# Reading a contact angle from two critical nuclei

**Lecturer:** Here are data for a model of Ge₂Sb₂Te₅ crystallising against SiO₂ at 600 K. They are made for the exercise and rounded as the output of a seeded simulation would be. A crystal seed is placed either inside the amorphous phase or on the flat oxide wall. The quoted volume is the one at which half of the runs grow and half dissolve.

| Quantity | Value | Standard error |
|---|---|---|
| Critical volume inside, $V_f$ (nm³) | 7.3 | 0.4 |
| Critical volume at the wall, $V_w$ (nm³) | 2.6 | 0.2 |
| Height of the critical wall seed, $h$ (nm) | 1.00 | 0.04 |
| Free energy released per crystal volume, $g$ (J/cm³) | 100 | 4 |

The four errors are independent. Find the crystal–amorphous interface energy $\sigma$, the contact angle $\theta$ and the two nucleation barriers.

**Student:** Four numbers and no energy of any oxide interface. How can the angle come out of that?

**Lecturer:** Through the ratio of the volumes. The premises are an isotropic $\sigma$, sharp interfaces, a flat wall, a seed shaped as a sphere or a spherical cap, and no strain or contact-line energy. We also identify the half-growth volume with the top of the barrier. The angle $\theta$ is measured through the crystal.

## Why the angle is fixed

**Student:** I would write Young's relation, $\sigma_{aw}=\sigma_{cw}+\sigma\cos\theta$, with $a$ for amorphous, $c$ for crystal and $w$ for wall. But that is a force balance at equilibrium, and a critical nucleus is unstable. Why may I use it?

**Lecturer:** Because the instability is in the volume. At fixed volume the cap can still lower its energy by changing its angle. Let $u$ be the cosine of a trial angle, and let $q=(\sigma_{aw}-\sigma_{cw})/\sigma$ with $|q|<1$. A cap of curvature radius $r$ has curved area $2\pi r^2(1-u)$ and base area $\pi r^2(1-u^2)$. Each unit of base replaces amorphous–wall interface by crystal–wall interface, so the interface energy is

$$E=\pi r^2\sigma\,(1-u)\,[2-q(1+u)].$$

The volume is $V=\tfrac{\pi}{3}r^3(1-u)^2(2+u)$. At fixed $V$, $r^2$ is proportional to $[(1-u)^2(2+u)]^{-2/3}$. Substitute this and differentiate the logarithm:

$$\left.\frac{\partial\ln E}{\partial u}\right|_V=\frac{2(u-q)}{(1-u)(2+u)[2-q(1+u)]}.$$

**Student:** The denominator is positive for $|u|<1$. So the energy falls until $u=q$ and rises after it.

**Lecturer:** That makes $u=q$ the minimum, which is Young's relation with $\cos\theta=q$. The cap keeps this angle at every volume, including the critical one.

## What the wall changes

**Student:** Then I set $u=q=\cos\theta$. The bracket becomes $2-\cos\theta-\cos^2\theta=(1-\cos\theta)(2+\cos\theta)$. Both energy terms now carry the same angular factor:

$$G_w(r)=f(\theta)\left[4\pi r^2\sigma-\tfrac{4\pi}{3}r^3g\right],\qquad f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

**Lecturer:** The square bracket is the energy $G_f(r)$ of a free sphere. Multiplying a function by a positive constant doesn't move its maximum.

**Student:** So both nuclei have the critical radius $r^*=2\sigma/g$, and

$$W_f=\frac{16\pi\sigma^3}{3g^2},\qquad W_w=f(\theta)\,W_f.$$

But the wall nucleus has a smaller volume. Calling its radius unchanged sounds wrong.

**Lecturer:** The radius of curvature is unchanged. The volume is $V_w=f\,V_f$, because the cap is a part of the sphere with that radius. This is the relation that we invert. Insert $\sigma=gr^*/2$ in the barriers as well:

$$W_f=\tfrac12 gV_f,\qquad W_w=\tfrac12 gV_w.$$

## Inverting the data

**Student:** The ratio gives $f=V_w/V_f=$ 0.356. Now I have a cubic in $\cos\theta$. Which of its roots do I take?

**Lecturer:** Differentiate $f$ first:

$$\frac{df}{d\theta}=\tfrac34\sin^3\theta .$$

This is positive between 0 and $\pi$, while $f$ runs from 0 to 1. Each $f$ between 0 and 1 therefore belongs to one angle. To find it, write the cubic as $\cos^3\theta-3\cos\theta=4f-2$ and put $\cos\theta=2\cos\varphi$. The left side becomes $2\cos3\varphi$, so $\cos3\varphi=2f-1$. The branch with $|\cos\theta|\le1$ is

$$\cos\theta=2\cos\!\left[\frac{4\pi+\arccos(2f-1)}{3}\right].$$

**Student:** That gives $\cos\theta=$ 0.194 and $\theta=$ 78.8°. The free volume gives

$$r^*=\left(\frac{3V_f}{4\pi}\right)^{1/3},\qquad \sigma=\tfrac12 g r^*,$$

so $r^*=$ 1.20 nm and $\sigma=$ 0.0602 J/m². The barriers are $W_f=$ 2.28 eV and $W_w=$ 0.81 eV.

## Does the equal radius survive a test?

**Student:** I object to one thing. You got the angle by assuming that both radii agree. If they didn't, you would still hand me an angle.

**Lecturer:** Correct, and that is why the height is in the table. We haven't used it yet. A cap of height $h$ has volume $V_w=\pi h^2(3r_w-h)/3$, whatever its angle. Solve for the radius:

$$r_w=\frac{V_w}{\pi h^2}+\frac h3 .$$

This uses the wall data alone. Its error follows from the two partial derivatives:

$$(\delta r_w)^2=\left(\frac{\delta V_w}{\pi h^2}\right)^2+\left[\left(\frac13-\frac{2V_w}{\pi h^3}\right)\delta h\right]^2.$$

**Student:** I find $r_w=$ 1.16 ± 0.08 nm. The free radius has the relative error $\delta V_f/(3V_f)$, so it is 1.20 ± 0.02 nm. The two differ by 0.04 nm, and the error of the difference is 0.09 nm.

**Lecturer:** The difference is less than one standard error. The data are compatible with a common radius. They don't prove it, since a true difference smaller than that error could hide in them.

## Carrying the errors through

**Student:** For the angle I use $\delta\theta=\delta f/(df/d\theta)$. With relative errors $\epsilon_f=\delta V_f/V_f$, $\epsilon_w=\delta V_w/V_w$ and $\epsilon_g=\delta g/g$,

$$\delta\theta=\frac{4f}{3\sin^3\theta}\sqrt{\epsilon_f^2+\epsilon_w^2},\qquad \frac{\delta\sigma}{\sigma}=\sqrt{\epsilon_g^2+\tfrac19\epsilon_f^2}.$$

That makes $\theta=$ 78.8 ± 2.7° and $\sigma=$ 0.0602 ± 0.0026 J/m². Can I trust a linear formula on a cubic?

**Lecturer:** Test it by moving $V_w$ up and down by its full error and solving the cubic again. The angles are 81.0° and 76.6°. Half their difference is 2.22°, and the linear formula with $\epsilon_w$ alone gives 2.22°.

**Student:** And would the same relative errors serve as well for any other wall?

**Lecturer:** No. As $\theta$ approaches $\pi$, $f$ tends to 1 and $\sin^3\theta$ to 0, so the factor in front of the square root grows without bound. A nearly complete sphere tells us little about its angle through its volume.

How sharply does a measured volume ratio pick out the contact angle? The plot shows $f(\theta)$ for a spherical cap on a flat wall, with our ratio $V_w/V_f=$ 0.356 and the inferred angle of 78.8° marked. They meet where the curve is steep, whereas towards $\theta=\pi$ it flattens and a small change in the ratio moves the angle a long way.

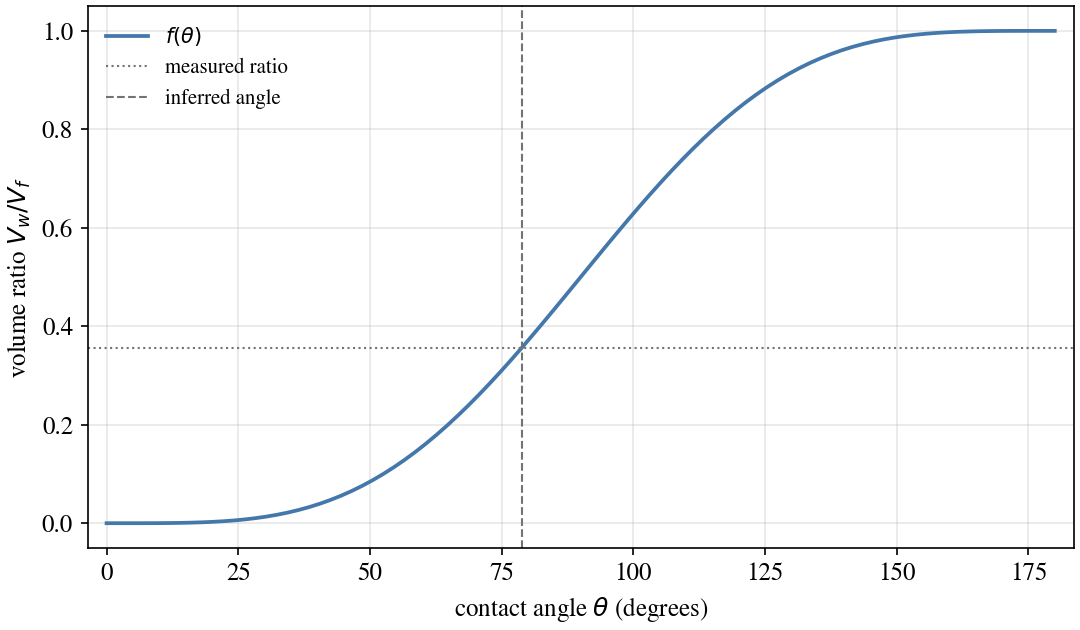

**Student:** Now the wall barrier. I have $W_w=fW_f$, so I add the relative errors of $f$ and $W_f$ in quadrature. That gives ± 0.094 eV.

**Lecturer:** Quadrature requires independent errors. Here $V_f$ enters both factors, in the denominator of $f$ and in the numerator of $W_f$. Follow one set of small relative shifts $x_f$, $x_w$ and $x_g$ in the three data. They shift $\ln f$ by $x_w-x_f$ and $\ln\sigma$ by $x_g+x_f/3$. Since $W_w\propto f\sigma^3/g^2$,

$$\delta\ln W_w=(x_w-x_f)+3\left(x_g+\tfrac13x_f\right)-2x_g=x_w+x_g .$$

**Student:** The free volume cancels. So the relative error is $\sqrt{\epsilon_w^2+\epsilon_g^2}$, and $W_w=$ 0.811 ± 0.070 eV. My estimate was too large. But something else bothers me. The barrier formula has $g^2$ in the denominator, and you now say that a larger $g$ raises the barrier.

**Lecturer:** The two statements hold different things fixed. At fixed $\sigma$, a larger driving force lowers the barrier as $g^{-2}$. In the inversion, the critical volume is fixed by the data. A larger $g$ then demands a larger $\sigma$, in proportion, and $\sigma^3/g^2$ grows as $g$.

## What the errors do to the Boltzmann factor

**Student:** The barriers look well determined. May I then say how much the wall favours nucleation?

**Lecturer:** Take the exponent by which the wall helps:

$$B=\frac{W_f-W_w}{k_BT}=\frac{g(V_f-V_w)}{2k_BT}.$$

With $T$ taken as exact, its error is

$$(\delta B)^2=(B\epsilon_g)^2+\left(\frac{g}{2k_BT}\right)^2\left[(\delta V_f)^2+(\delta V_w)^2\right].$$

**Student:** That is $B=$ 28.4 ± 2.9. The ratio of Boltzmann factors is $e^B$, and one standard error in $B$ multiplies or divides it by 19.

**Lecturer:** So a relative error of 10 percent in the barrier difference becomes that factor in $e^B$. To get a ratio of nucleation rates you would also need the prefactors, which these data don't contain.

**Student:** Then my answer for the model is:

| Inferred quantity | Value | Standard error |
|---|---|---|
| $\theta$ (degrees) | 78.8 | 2.7 |
| $\sigma$ (J/m²) | 0.0602 | 0.0026 |
| $W_f$ (eV) | 2.28 | 0.15 |
| $W_w$ (eV) | 0.81 | 0.07 |

**Lecturer:** Keep the shared data beside the table. The errors of $\theta$ and $\sigma$ both contain $V_f$, with opposite signs: a larger $V_f$ lowers the inferred angle and raises the inferred interface energy. Anyone who recomputes $W_w$ from the first two rows must carry that correlation, and also the one between $\sigma$ and $g$.